**The claim, with its premises.** Let $y_t$ be the deviation of etch depth from target in run $t$, $u_t$ the change in etch time, and $d_t$ the disturbance in depth. The process has a static gain $g$:

$$y_t = g\,u_t + d_t .$$

The law that sets $u_t$ is linear and time-invariant, has a finite memory state, and uses depths up to run $t-1$. With $z^{-1}$ as the shift back by one run, write $u=-C(z)\,y$ and $S(z)=1/(1+gC(z))$, so that $y=S\,d$. Frequency $w$ is in radians per run, a period is $2\pi/w$ runs, and $S(w)$ means $S(z=e^{iw})$. If the closed loop is stable and $C$ has no pole outside the unit circle, then

$$\int_0^\pi \ln|S(w)|\,dw = 0 .$$

**Deadbeat control is a difference.** The integrating law is $u_{t+1}=u_t-k\,y_t/g$, where $k$ is the fraction of the measured error removed. For $k=1$ it gives $g u_{t+1}=g u_t-y_t=-d_t$, hence

$$y_{t+1}=d_{t+1}-d_t,\qquad S=1-z^{-1},\qquad |S(w)|=2\sin(w/2)\quad(0\le w\le\pi).$$

**Two runs suffice.** Start at rest, with $u_1=0$, and stop after run 2. Then

$$\begin{pmatrix}y_1\\y_2\end{pmatrix}=M\begin{pmatrix}d_1\\d_2\end{pmatrix},\qquad M=\begin{pmatrix}1&0\\-1&1\end{pmatrix},\qquad M^TM=\begin{pmatrix}2&-1\\-1&1\end{pmatrix}.$$

The eigenvalues of $M^TM$ solve $\lambda^2-3\lambda+1=0$. Their square roots are the two gains, meaning the ratios of the length of $(y_1,y_2)$ to that of $(d_1,d_2)$ for the two eigenvectors:

$$\sigma_1=\frac{\sqrt5-1}{2}=2\sin\frac{\pi}{10},\qquad \sigma_2=\frac{\sqrt5+1}{2}=2\sin\frac{3\pi}{10},\qquad \sigma_1\sigma_2=1 .$$

These are the values of $|S|$ at $w=\pi/5$ and $w=3\pi/5$, so $\ln|S(\pi/5)|+\ln|S(3\pi/5)|=0$. The eigenvectors are $d_t=a\sin(wt)$ at these frequencies. For an assumed amplitude $a$ = 10 nm and an assumed etch rate $g$ = 2 nm/s, the model gives:

| Quantity | Slow mode, $w=\pi/5$ | Fast mode, $w=3\pi/5$ |
|---|---|---|
| $d_1$ (nm) | 5.88 | 9.51 |
| $d_2$ (nm) | 9.51 | −5.88 |
| $u_2$ (s) | −2.94 | −4.76 |
| $y_1$ (nm) | 5.88 | 9.51 |
| $y_2$ (nm) | 3.63 | −15.4 |
| Gain $\sigma$ | 0.618 | 1.62 |
| $\ln\sigma$ | −0.481 | 0.481 |

In the slow mode the second disturbance has the sign of the first, and the correction helps. In the fast mode the sign has flipped, and the correction adds to the error.

**Why the sum vanishes for any number of runs.** For $N$ runs, $M$ has ones on the diagonal and $-1$ just below it, so $\det M=1$ and the product of its $N$ gains is 1. To find them, put $d_0=0$. Inside the sequence,

$$(M^TMd)_t=2d_t-d_{t-1}-d_{t+1},$$

and the last row takes the same form if $d_{N+1}=d_N$. The trial $d_t=\sin(wt)$ meets the first condition. The second requires $\cos[(N+\tfrac12)w]=0$ for $0<w<\pi$, so

$$w_j=\frac{(2j-1)\pi}{2N+1},\qquad \sigma_j=2\sin\frac{w_j}{2}=|S(w_j)|,\qquad j=1,\dots,N .$$

These give $N$ distinct eigenvalues and therefore the full set. Hence $\sum_j\ln|S(w_j)|=0$ for every $N$.

**From the sum to the integral, past the singularity.** Let $f(w)=\ln(2\sin(w/2))$ and $h=2\pi/(2N+1)$, the spacing of the $w_j$. Since $2\sin(w/2)\ge 2w/\pi$ on $[0,\pi]$, the divergence of $f$ at $w=0$ is integrable. Since $f$ increases,

$$h f(w_1)+\int_{w_1}^{w_N}\! f\,dw\;\le\; h\sum_{j=1}^N f(w_j)=0\;\le\;\int_{w_1}^{w_N}\! f\,dw+h f(w_N).$$

As $N\to\infty$, $w_1=h/2\to0$ and $w_N=\pi-h\to\pi$, while $hf(w_1)$ and $hf(w_N)$ vanish. Both bounds tend to $\int_0^\pi f\,dw$, which is therefore zero.

The sign of $f$ changes at $w=\pi/3$, a period of 6 runs. The area below zero is 1.015 and the area above zero is 1.015.

**What the delay does in the general case.** Write $C=B/A$ in lowest terms, with $A$ a polynomial in $z$ of degree $n$ and leading coefficient 1. The delay makes the degree of $B$ less than $n$. Thus $A$ and $A+gB$ have the same leading term, and

$$S=\frac{A}{A+gB}=\frac{\prod_i(1-q_i z^{-1})}{\prod_i(1-p_i z^{-1})} .$$

The $q_i$ are the controller poles. The $p_i$ are the closed-loop poles, with $|p_i|<1$. No constant factor stands in front.

Each factor can now be integrated over the full circle:

- For $|a|<1$, $\ln|1-ae^{-iw}|=-\mathrm{Re}\sum_{m\ge1}a^m e^{-imw}/m$, and each term integrates to zero.
- For $|a|=1$, a shift of $w$ turns the factor into the deadbeat case, which also gives zero.
- For $|a|>1$, $|1-ae^{-iw}|=|a|\,|1-e^{iw}/a|$, which gives $2\pi\ln|a|$.

For real coefficients $|S(w)|$ is even in $w$, so half the circle gives

$$\int_0^\pi\ln|S(w)|\,dw=\pi\sum_{|q_i|>1}\ln|q_i| .$$

With no $q_i$ outside the circle, the right side is zero. The integrator's pole at $z=1$ is allowed.

**A smaller $k$ moves the balance without lifting it.** For $0<k<2$ the integrating law has

$$|S(w)|^2=\frac{2(1-\cos w)}{1+(1-k)^2-2(1-k)\cos w} .$$

This rises with $w$ on $[0,\pi]$, crosses 1 at $\cos w=1-k/2$, and reaches $|S(\pi)|=2/(2-k)$. At $k$ = 0.4 the crossing has a period of 9.76 runs, the peak is 1.25, and the areas below and above zero are 0.4596 and 0.4596. At $k=1$ the peak is 2 and both areas are larger.

Compared with deadbeat control, $k=1$, the law with $k$ = 0.4 suppresses slow disturbances less and has a lower peak, as the plot of $\ln|S(w)|$ against frequency shows. Its curve also crosses zero at a lower frequency, so there is a band in which it already amplifies while deadbeat control still suppresses. For each curve the areas below and above zero are equal, with the lower area including the integrable divergence at $w=0$.

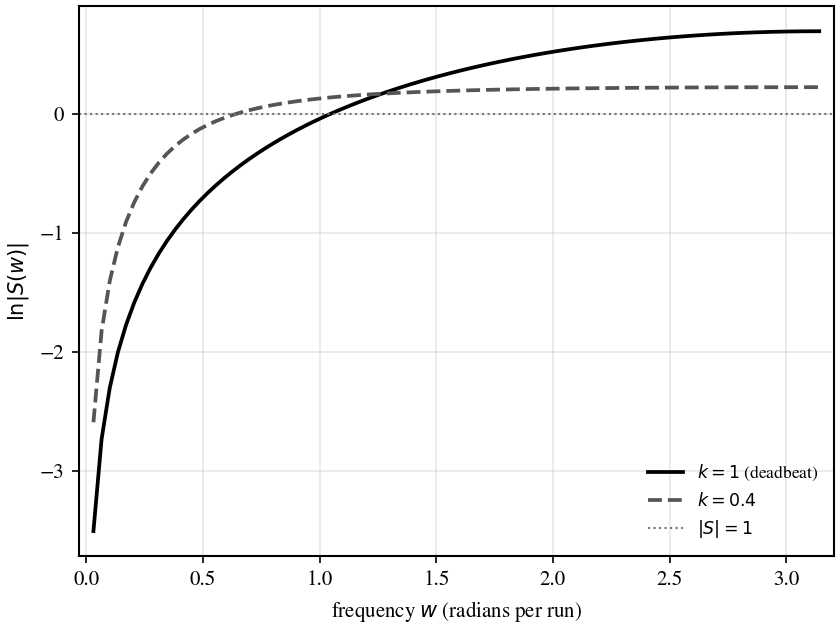

**The pole condition is needed, though the determinant stays 1.** Take $u_{t+1}=q\,u_t-(q/g)\,y_t$ with $q>1$. It yields $y_{t+1}=d_{t+1}-q\,d_t$, a stable closed loop with a controller pole at $q$. For $q$ = 1.5 the integral is $\pi\ln q$ = 1.274, yet the matrix for $N$ runs still has determinant 1.

The two facts agree because one gain collapses. The disturbance $(1,q,\dots,q^{N-1})$ gives the output $(1,0,\dots,0)$, so for $N\ge2$ the smallest gain is below $q^{-(N-1)}$. The other $N-1$ gains must then have a geometric mean above $q$. For $N=8$ the smallest gain is 0.0327 and the geometric mean of the other seven is 1.630.

**Logarithms balance; variances do not.** Let the $d_t$ have zero mean, equal variance $s^2$ and no correlation between runs. The summed output variance over $N$ runs is $s^2$ times the sum of the squared entries of $M$. For deadbeat control this is $(2N-1)s^2$, or $3s^2$ against $2s^2$ without control in the two-run model. For any linear law with the one-run delay, started at rest, the diagonal entries of $M$ are 1, so the sum is at least $Ns^2$. Such feedback cannot reduce the summed variance of an uncorrelated disturbance; a reduction requires correlation between runs.